# Claim: "A whole number ν always makes the series stop"

An electron held by a point nucleus of charge $Z$, treated without relativity, has energy $E=-Z^2/(2\nu^2)$ in hartree. To test a trial value of $\nu$, write the radial wave as $\rho^{\,l+1}e^{-\rho/2}(a_0+a_1\rho+a_2\rho^2+\dots)$, where $\rho$ is a scaled distance from the nucleus and $l=0,1,2,\dots$ labels the angular momentum. Starting from $a_0=1$, each coefficient gives the next:

$$a_{k+1}=\frac{k+l+1-\nu}{(k+1)(k+2l+2)}\,a_k .$$

If a numerator is exactly zero, all later coefficients vanish, and the decaying exponential wins far out. If none is, the endless sum outgrows that exponential, and the wave is no bound state.

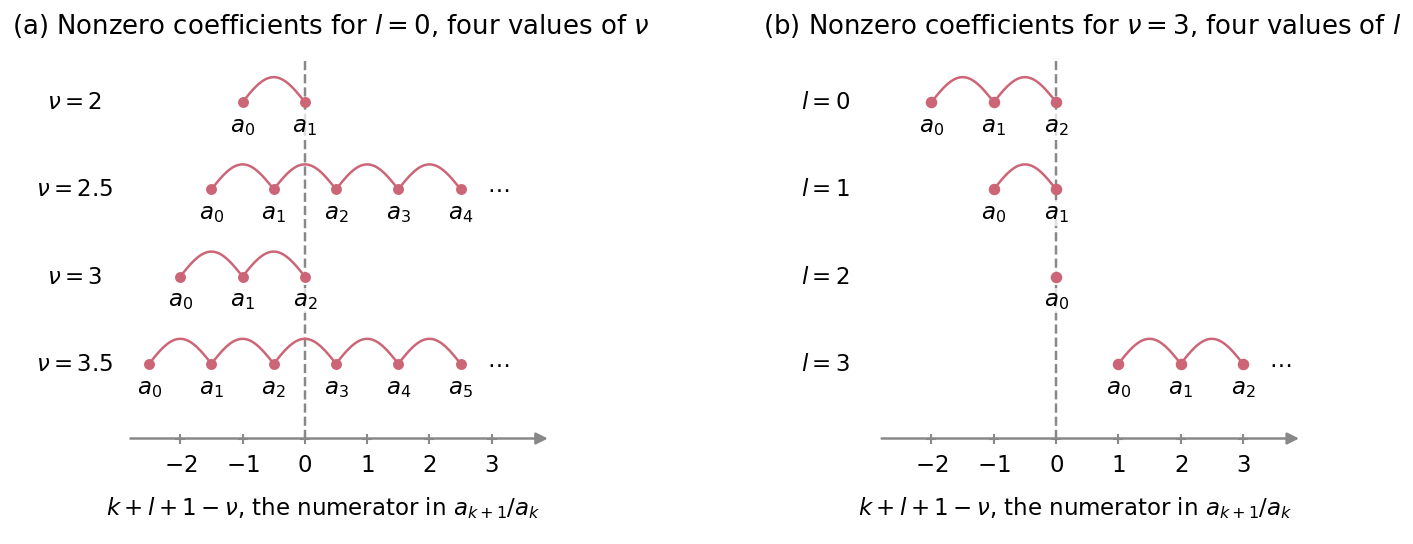

Panel (a) supports the claim. Each hop has length 1, so the rows with whole $\nu$ land on the dashed line and stop, while the half-integer rows jump across it and run on.

The bottom row of panel (b) refutes it. All four rows there have $\nu=3$, and the series stops for $l=0$, 1 and 2. For $l=3$, however, $a_0$ already sits to the right of the line. Hops only go right, so this row can never land on zero. A whole $\nu$ is necessary, but the row must also start on the line or to its left.

The two settings move that start in opposite directions: raising $l$ by one shifts a row one unit right, and raising $\nu$ by one shifts it one unit left. So the position of $a_0$ in the bottom row tells you how much to add to $\nu$ before the $l=3$ series can stop. Read it off, add it to 3, and you have the lowest shell that contains f orbitals ($l=3$). The same reading explains why chemistry has 3s, 3p and 3d orbitals but no 3f: they are the four rows of panel (b), in order.